\textbf{Question.} A collision cascade makes vacancies and interstitials in equal numbers. How can a 100 keV Sb implant in Si leave more than one interstitial per ion after they recombine, and how does the excess scale?

\textbf{Answer.} Forward recoils put the interstitials deeper than the vacancies. Take a crystalline target, a dose $\Phi$ and $\nu$ Frenkel pairs per ion, so $N_F=\nu\Phi$. Assume Gaussian profiles $C_V$ and $C_I$ on the whole depth axis $x$, with equal standard deviation $\sigma$, centred at $R>0$ and $R+d$, with $d>0$. Let $\nu$, $\sigma$ and $d$ be independent of dose. Recombination is local: defects annihilate at fixed depth until one species is exhausted.

\textbf{Scaling.} Translation removes $R$, so by dimensional analysis the surviving fraction $f$ depends on $s=d/\sigma$ alone. With $u=(x-R-d/2)/\sigma$,
\begin{equation}
C_I-C_V=\frac{N_F}{\sqrt{2\pi}\,\sigma}\left[e^{-(u-s/2)^2/2}-e^{-(u+s/2)^2/2}\right].
\end{equation}
This is odd in $u$ and positive for $u>0$. Integrating over $u>0$ gives $N_Ff$ interstitials in the deep lobe, matched by as many vacancies in the shallow lobe:
\begin{equation}
f=\frac{1}{\sqrt{2\pi}}\int_{-s/2}^{s/2}e^{-t^2/2}\,dt=\operatorname{erf}\frac{d}{2\sqrt2\,\sigma}.
\end{equation}
If each implanted atom then takes a lattice site and ejects one interstitial that survives, the interstitials per ion number
\begin{equation}
n=1+\nu f,
\end{equation}
independent of dose. If the ejected atoms also recombine locally, they add a nonnegative profile of area $\Phi$ to $C_I-C_V$, and the count lies between $\max(1,\nu f)$ and $1+\nu f$.

\textbf{Small shift or wide profiles, $s\ll1$.} Expanding the integrand gives
\begin{equation}
f=\frac{s}{\sqrt{2\pi}}\left[1-\frac{s^2}{24}+O(s^4)\right].
\end{equation}
Local recombination conserves the first moment $N_Fd$ of $C_I-C_V$. The lobe centroids are therefore separated by $L=d/f$, which tends to $\sqrt{2\pi}\,\sigma$ as $d\to0$.

\textbf{Large shift or narrow profiles, $s\gg1$.} Integrating the Gaussian tails by parts gives
\begin{equation}
1-f=\sqrt{\frac8\pi}\,\frac{e^{-s^2/8}}{s}\left[1-\frac4{s^2}+O(s^{-4})\right],
\end{equation}
so $L\to d$.

\textbf{Crossovers.} The asymptotes $f=s/\sqrt{2\pi}$ and $f=1$ meet at $s=\sqrt{2\pi}$, where $f$ is 0.790. For $\nu>1$ the recoil term equals the implanted-atom term at $\nu f=1$. Inverting the small-$s$ series places this at
\begin{equation}
d_*=\frac{\sqrt{2\pi}\,\sigma}{\nu}\left[1+\frac{\pi}{12\nu^2}+O(\nu^{-4})\right].
\end{equation}
For $\nu\gg1$ there are thus three regimes:
\begin{equation}
n\simeq\begin{cases}
1, & d\ll d_*,\\
\nu d/(\sqrt{2\pi}\,\sigma), & d_*\ll d\ll\sigma,\\
1+\nu, & d\gg\sigma.
\end{cases}
\end{equation}

\textbf{Surface.} Cutting the profiles at $x=0$ introduces $r=R/\sigma$. The deep lobe is unchanged, while the shallow lobe loses the fraction
\begin{equation}
\ell=\frac{1}{\sqrt{2\pi}\,f}\int_r^{r+s}e^{-t^2/2}\,dt=e^{-r^2/2}\left[1-\frac{rs}{2}+O(s^2)\right].
\end{equation}
For $s\to0$ the loss crosses one half at $r=\sqrt{2\ln2}$.

\textbf{Numbers.} Model the Sb implant with assumed values: $\sigma$ = 15 nm, $R$ = 35 nm, $d$ = 0.1 nm, damage energy $E_D$ = 60 keV and displacement threshold $E_d$ = 15 eV. The Norgett--Robinson--Torrens rule for $E_D\gg E_d$, $\nu=2E_D/(5E_d)$, gives 1600 pairs per ion.

Then $s$ = 0.00667, and 0.266 percent of the pairs survive, giving $n$ = 5.26 for this model. The shift exceeds $d_*$ = 0.0235 nm, so the recoil term dominates. At a dose of 1.0 × 10¹² cm$^{-2}$ each lobe holds 4.26 × 10¹² defects per cm$^2$, with centroids 37.6 nm apart. The surface cut removes 6.5 percent of the vacancy lobe.

The plot below shows $n$ against the shift $d$ at fixed $\sigma$ = 15 nm and $\nu$ = 1600, without the surface cut. The count rises from one around $d_*$, follows the linear law $\nu d/(\sqrt{2\pi}\,\sigma)$, and levels off at $1+\nu$ beyond $\sqrt{2\pi}\,\sigma$ = 37.6 nm. The lower bound $\max(1,\nu f)$, which applies if the ejected atoms also recombine locally, lies below $n$ by at most a factor of two, reached at $d_*$.

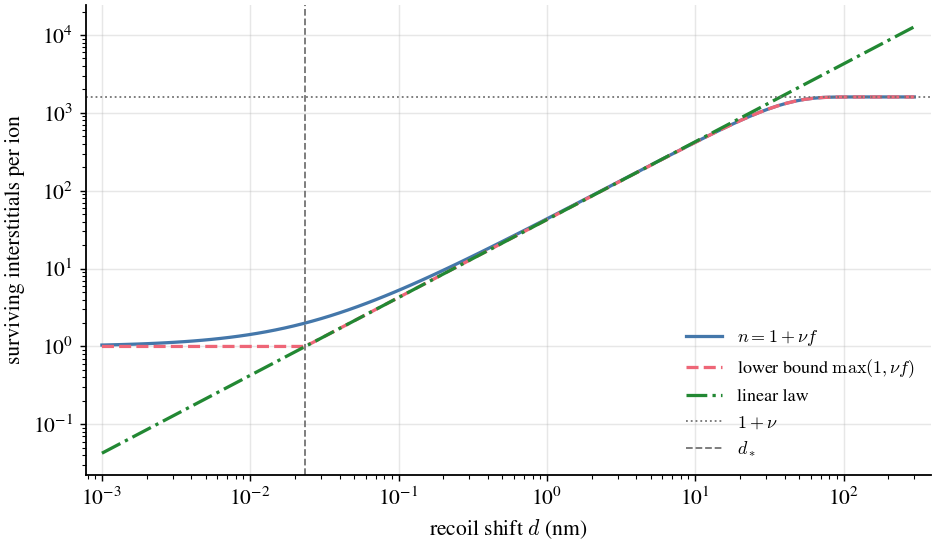

